\section*{Which changes to a silicon nanowire make its $4k_F$ correlations survive longer?}

\textbf{Question.} I am modelling a silicon nanowire in SiO$_2$ as a clean, infinitely long one-dimensional electron gas at zero temperature. The radius is $R=2$ nm and the line density is $n=0.4$ nm$^{-1}$. For the core I take the relative permittivity $\varepsilon_c=11.7$ (compiled static value for silicon at room temperature, Ioffe Institute). For the oxide I assume $\varepsilon=4$, and for the electrons I assume one subband, one valley and a mass $m=0.2\,m_e$. Without backscattering, Schulz's result for the oscillating part of the density correlation at large $x$ is
\begin{equation}\label{eq:schulz}
\begin{split}
\langle\rho(x)\rho(0)\rangle_{\rm osc}\simeq{}&A_1\cos(2k_Fx)\,\frac{e^{-c\sqrt{\ln(x/d)}}}{x}\\
&+A_2\cos(4k_Fx)\,e^{-4c\sqrt{\ln(x/d)}},\qquad c=\sqrt{\frac{\pi\hbar v_F\varepsilon}{e^2}} .
\end{split}
\end{equation}
Here $d$ is a transverse length and $e^2$ is the squared elementary charge divided by $4\pi\varepsilon_0$.

Is it right that the permittivity of the oxide, and not that of silicon, stands in $c$? And does the $4k_F$ term decay faster or slower between $x_1=100$ nm and $x_2=10000$ nm, and by how much, if I make one of these changes?
\begin{itemize}
\item[(a)] Double the density.
\item[(b)] Double the permittivity of the cladding.
\item[(c)] Lower the permittivity of the core to that of the oxide.
\item[(d)] Halve the radius.
\item[(e)] Distribute the same electrons over two degenerate valleys.
\item[(f)] Enclose the wire in a grounded coaxial metal gate of radius $D=10$ nm.
\end{itemize}

\textbf{Answer.} Yes, the cladding sets $c$; the core enters through $d$, under the logarithm. Changes (a), (b) and (f) increase the logarithmic decay over your interval by more than a third. Changes (c) and (d) reduce it by 1.1 and 4.5 per cent, and (e) increases it by 2.9 per cent for the harmonic at the same wave number $2\pi n$, which with two valleys is $8k_F$. All six follow from one formula for the local decay exponent, which I derive first.

\subsection*{Premises}

The electrons fill $N$ degenerate flavours (spin times valley) of one parabolic subband, so that
\begin{equation}\label{eq:kf}
k_F=\frac{\pi n}{N},\qquad v_F=\frac{\pi\hbar n}{Nm}.
\end{equation}
Your wire has $N=2$. The band is linearised at $\pm k_F$, and the interaction is kept at small momentum transfer, without backscattering, umklapp or intervalley scattering. The charge is spread uniformly over the cross-section. Distances satisfy $x\gg R$ and $x\gg1/k_F$. Each change leaves these premises intact, together with every parameter that it does not name. Since $\varepsilon$ and $m$ are assumed, all numbers below belong to this model.

\subsection*{The interaction}

Take a density wave of unit amplitude and wave number $q>0$ with $qR\ll1$. At a distance $r>R$ from the axis, an electron has the potential energy $(2e^2/\varepsilon)K_0(qr)$, and the Bessel function behaves as $K_0(y)\simeq\ln(2/y)-\gamma$ at small argument, with Euler's constant $\gamma$. Inside the core, Gauss's law adds $(e^2/\varepsilon_c)(1-r^2/R^2)$ to the surface value. The mean of this addition over the cross-section is $e^2/(2\varepsilon_c)$. Hence
\begin{equation}\label{eq:V}
V(q)=\frac{2e^2}{\varepsilon}\ln\frac{1}{qd},\qquad
d=\frac R2\exp\Big(\gamma-\frac{\varepsilon}{4\varepsilon_c}\Big),
\end{equation}
which gives $d=1.64$ nm. The logarithm comes from the field between $r=R$ and $r\sim1/q$. That region is filled with oxide, which is why $\varepsilon$ stands in the prefactor.

\subsection*{The charge mode and the two harmonics}

Bosonisation assigns to flavour $j$ a field $\phi_j$ and a momentum $\Pi_j$, with $[\phi_j(x),\Pi_k(x')]=i\delta_{jk}\delta(x-x')$. The smooth part of the density is $\delta\rho=-\sum_j\partial_x\phi_j/\pi$, and
\begin{equation}\label{eq:H}
\begin{split}
H={}&\frac{\hbar v_F}{2\pi}\sum_j\int dx\,\big[\pi^2\Pi_j^2+(\partial_x\phi_j)^2\big]\\
&+\frac{1}{2}\int dx\,dx'\,V(x-x')\,\delta\rho(x)\,\delta\rho(x').
\end{split}
\end{equation}
The interaction involves the charge field $\Phi=N^{-1/2}\sum_j\phi_j$ and leaves the $N-1$ neutral combinations orthogonal to it free. It multiplies the stiffness of $\Phi$ by $1/g^2$, where
\begin{equation}\label{eq:g}
g(q)=\Big[1+\frac{NV(q)}{\pi\hbar v_F}\Big]^{-1/2},\qquad
\omega^2=\frac{v_F^2q^2}{g^2}=v_F^2q^2+\frac{nV(q)}{m}\,q^2 .
\end{equation}
For $N=2$ this is $\omega=v_Fq\sqrt{1+\frac{2}{\pi\hbar v_F}V(q)}$. Each mode is a harmonic oscillator with ground-state variance $\langle|\Phi_q|^2\rangle=\pi g/(2q)$. Summing over both signs of the wave number, with a short cutoff length $\alpha$, gives
\begin{equation}\label{eq:G}
G(x)=\langle[\Phi(x)-\Phi(0)]^2\rangle=\int_0^\infty\frac{dq}{q}\,e^{-q\alpha}\,g(q)\,(1-\cos qx).
\end{equation}
A neutral field has $g=1$, for which the integral is $\frac{1}{2}\ln(1+x^2/\alpha^2)\simeq\ln(x/\alpha)$.

The density contains the harmonics $\cos(2k_Fx-2\phi_j)$ and their products. The lowest product free of neutral fields is $\cos(2\pi nx-2\sqrt N\,\Phi)$. Its period is the electron spacing $1/n$, and for $N=2$ it is the $4k_F$ term. I take the amplitudes of both harmonics to be nonzero. For a Gaussian variable $X$ of zero mean, $\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2}$. The variance of $\phi_j$ has weight $1/N$ in the charge field and $1-1/N$ in the neutral fields. The envelopes of the correlations at $2k_F$ and at $2\pi n$ are therefore
\begin{equation}\label{eq:env}
W_{2k_F}(x)\propto x^{-2(1-1/N)}\,e^{-2G/N},\qquad W(x)\propto e^{-2NG}.
\end{equation}

\subsection*{The local exponent}

For constant $g$ and $x\gg\alpha$, the integral \eqref{eq:G} keeps its value if $1-\cos qx$ is replaced by a unit step at $q=e^{-\gamma}/x$. Since $g$ varies logarithmically, I use the same step for the Coulomb wire, and check it numerically below. Then $dG/d\ln x=g(e^{-\gamma}/x)$. At this wave number the logarithm in \eqref{eq:V} equals
\begin{equation}\label{eq:ell}
\ell(x)=\ln\frac{2x}{R}+\frac{\varepsilon}{4\varepsilon_c}.
\end{equation}
Inserting \eqref{eq:kf} into \eqref{eq:g} gives $g^{-2}=1+N^2\ell/c^2$, where for any $N$ I define
\begin{equation}\label{eq:c}
c^2=\frac{\pi^2}{2}\,na_B,\qquad a_B=\frac{\varepsilon\hbar^2}{me^2}.
\end{equation}
For $N=2$ this is your $c$. The local exponent of $W$ is
\begin{equation}\label{eq:eta}
\eta(x)=-\frac{d\ln W}{d\ln x}=2Ng=\frac{2c}{\sqrt{\ell(x)+c^2/N^2}} .
\end{equation}
Under the root, $\ell$ represents the Coulomb stiffness and $c^2/N^2$ the kinetic stiffness. Integration gives
\begin{equation}\label{eq:W}
W(x)\propto\exp\Big[-4c\sqrt{\ell(x)+c^2/N^2}\Big].
\end{equation}
For $N=2$, equation \eqref{eq:env} also gives $W_{2k_F}\propto W^{1/4}/x$. As $x\to\infty$, the root in \eqref{eq:W} differs from $\sqrt{\ln(x/d)}$ by a vanishing amount, so both terms of \eqref{eq:schulz} follow. Because $\eta\to0$, the $4k_F$ term decays more slowly than any power of $x$.

To compare wires without knowing their amplitudes, use the surviving fraction $P=W(x_2)/W(x_1)=e^{-\Gamma}$. With $\ell_i=\ell(x_i)$, the logarithmic decay is
\begin{equation}\label{eq:Gamma}
\Gamma=\frac{4c\,\ln(x_2/x_1)}{\sqrt{\ell_1+c^2/N^2}+\sqrt{\ell_2+c^2/N^2}} .
\end{equation}

\subsection*{Predictions by reasoning}

Your wire has $a_B=1.06$ nm and $c=1.45$. At the geometric midpoint $\sqrt{x_1x_2}$ the logarithm is $\bar\ell=6.99$, while $c^2/4=0.522$. For a first estimate, drop the kinetic term and replace $\ell_1$ and $\ell_2$ by $\bar\ell$:
\begin{equation}\label{eq:est}
\Gamma\approx\frac{2c}{\sqrt{\bar\ell}}\ln\frac{x_2}{x_1}\;\propto\;\sqrt{\frac{n\,\varepsilon}{m\,\bar\ell}} .
\end{equation}

\textbf{(a) Twice the density.} The kinetic energy per electron scales as $\hbar^2n^2/m$ and the Coulomb energy as $e^2n/\varepsilon$. Their ratio $na_B$ doubles, so the zero-point displacements grow relative to the spacing. The decay is faster, and \eqref{eq:est} predicts a factor $\sqrt2$ in $\Gamma$. Halving the mass has the same effect, since $n$ and $m$ enter \eqref{eq:c} as $n/m$.

\textbf{(b) Twice the cladding permittivity.} The coefficient of the logarithm in $V$ is halved, and $a_B$ doubles. The estimate is again $\sqrt2$. The core's contribution $e^2/(2\varepsilon_c)$ to $V$ is unchanged, so the effect must be smaller than in (a).

\textbf{(c) Core permittivity lowered to $\varepsilon$.} The field inside the core is screened less, which raises $V$ by a constant. Thus $c$ stays fixed and $\ell$ grows by $\delta=\frac{1}{4}-\varepsilon/(4\varepsilon_c)=0.165$. The decay is slower, by the factor $\sqrt{\bar\ell/(\bar\ell+\delta)}$ in $\Gamma$.

\textbf{(d) Half the radius.} The charge is more concentrated, which again raises $V$ by a constant. The estimate of (c) applies with $\delta=\ln2$, so the decay is slower. Each further halving adds the same $\ln 2$ to $\ell$ and leaves $c$ untouched.

\textbf{(e) Two valleys.} Now $N=4$, and $k_F$ and $v_F$ are halved. The harmonic with the period of the electron spacing remains at $2\pi n$, which is now $8k_F$, and this is the one to follow. The expression for $c$ in \eqref{eq:schulz} holds for $N=2$, so use \eqref{eq:c}, which contains no $N$. Indeed, the Coulomb term $nVq^2/m$ in \eqref{eq:g} depends on the total density and not on its division into flavours. The estimate is no change. The sign of the remainder comes from the kinetic stiffness, which falls from $(c/2)^2$ to $(c/4)^2$: the decay is faster.

\textbf{(f) The gate.} For $qD\ll1$ the field ends on the metal, and the potential energy in the oxide is $(2e^2/\varepsilon)\ln(D/r)$. The interaction becomes independent of $q$:
\begin{equation}\label{eq:gate}
V=\frac{2e^2}{\varepsilon}\,\ell_g,\qquad \ell_g=\ln\frac DR+\frac{\varepsilon}{4\varepsilon_c}=\ell(D/2).
\end{equation}
For $x\gg D$, which I take to cover your interval, $\ell_g=1.69$ replaces $\ell(x)$ in \eqref{eq:eta} and both $\ell_i$ in \eqref{eq:Gamma}. The exponent stops falling with distance, and $W$ becomes a power law $x^{-\eta_g}$. The decay is faster, by the estimated factor $\sqrt{\bar\ell/\ell_g}$ in $\Gamma$.

\subsection*{Calculation}

For the unchanged wire, \eqref{eq:Gamma} gives $\Gamma_0=4.92$: the envelope falls by a factor $1/P_0=136$ between $x_1$ and $x_2$. The local exponent drops from 1.27 to 0.923 over this interval.

To check the step replacement, continue the logarithm in \eqref{eq:V} to all $q$ as $\ln[1+1/(qd)]$. Then $g$ is analytic in the first quadrant of complex $q$. In the difference $G(x_2)-G(x_1)$ one can let $\alpha\to0$ and rotate the path of \eqref{eq:G} onto the imaginary axis:
\begin{equation}\label{eq:direct}
\Gamma=2\int_0^\infty\frac{dt}{t}\,\big(e^{-tx_1}-e^{-tx_2}\big)\,N\,\mathrm{Re}\,g(it).
\end{equation}
Numerical integration gives 4.87 for the unchanged wire, which differs from $\Gamma_0$ by 0.88 per cent.

The table sets the estimates beside the values from \eqref{eq:Gamma} and \eqref{eq:eta}.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $\Gamma/\Gamma_0$, estimated & $\Gamma/\Gamma_0$, calculated & $P/P_0$ & $\eta(x_2)$\\
\hline
none & 1 & 1 & 1 & 0.923\\
(a) $n\to2n$ & 1.414 & 1.365 & 0.166 & 1.271\\
(b) $\varepsilon\to2\varepsilon$ & 1.414 & 1.358 & 0.172 & 1.266\\
(c) $\varepsilon_c\to\varepsilon$ & 0.988 & 0.989 & 1.06 & 0.915\\
(d) $R\to R/2$ & 0.954 & 0.955 & 1.25 & 0.892\\
(e) $N\to4$ & 1 & 1.029 & 0.869 & 0.942\\
(f) gate & 2.031 & 1.819 & 0.0179 & 1.941\\
\hline
\end{tabular}
\end{center}

Every sign agrees with the reasoning. The factor in (a) stays below $\sqrt2$ because the kinetic term in the denominator of \eqref{eq:Gamma} grows with $c$. The estimate for the gate is too high because the dropped term $c^2/4$ is a larger fraction of $\ell_g$ than of $\bar\ell$; restoring it in both places gives 1.84. Doubling the density divides the surviving fraction by 6.02, and the gate divides it by 56.0.

The distance $x$ runs from $x_1$ to $x_2$ in the figure, which shows the surviving fraction $W(x)/W(x_1)$ of the $4k_F$ envelope for your wire ($R=2$ nm, $n=0.4$ nm$^{-1}$) and for changes (a), (d) and (f), each with all other parameters fixed. On the logarithmic axes the gated wire gives a straight line of slope $-\eta_g=-1.94$, whereas the ungated curves flatten slowly as $\eta$ falls, and only the thinner wire lies above the unchanged one. Change (b) would nearly coincide with (a), and (c) and (e) would lie close to the unchanged wire, so these three are not drawn.

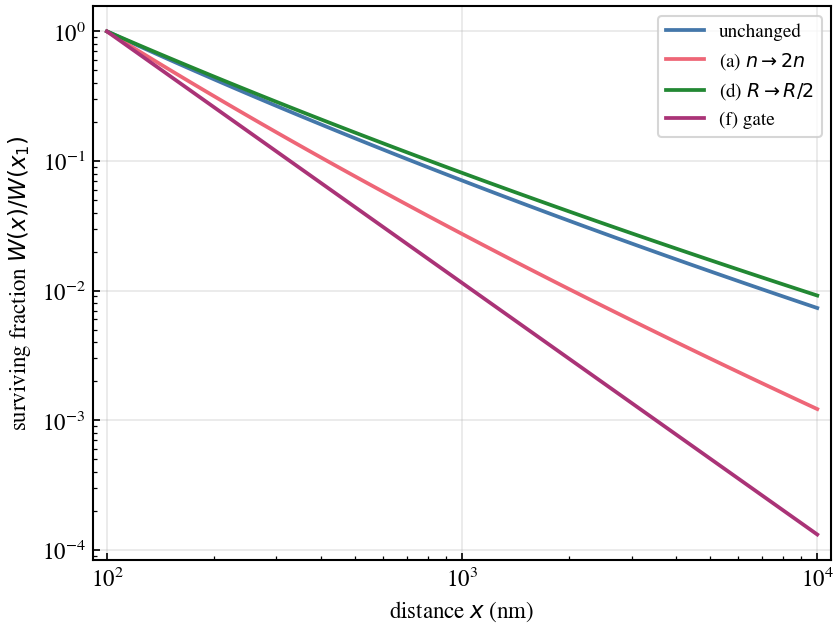

\subsection*{Where the $4k_F$ term becomes the slower one}

For $N=2$ the local exponent of the $2k_F$ term is $1+\eta/4$. The $4k_F$ term has the smaller exponent when $\eta<4/3$, which by \eqref{eq:eta} means $\ell>2c^2$. Without a gate this holds beyond the distance
\begin{equation}\label{eq:xstar}
x_*=\frac R2\exp\Big(\pi^2na_B-\frac{\varepsilon}{4\varepsilon_c}\Big).
\end{equation}
This condition compares logarithmic slopes and is independent of $A_1$ and $A_2$. Your wire has $x_*=59.9$ nm, so its $4k_F$ term is the slower one throughout your interval. Halving the radius halves $x_*$, whereas density and cladding act exponentially. Doubling $n$ moves $x_*$ to 3910 nm, and doubling $\varepsilon$ moves it to 3590 nm. In both cases the two slopes cross inside your interval.

With a gate and $x\gg D$, the condition becomes $\ell_g>2c^2$, that is, $D>2x_*$ with the $x_*$ of the ungated wire. Your gate violates it: the $4k_F$ exponent is $\eta_g=1.94$ and the $2k_F$ exponent is 1.49, so the order of the two terms is reversed. To keep the $4k_F$ term the slower one at long distances, the gate radius must exceed 120 nm.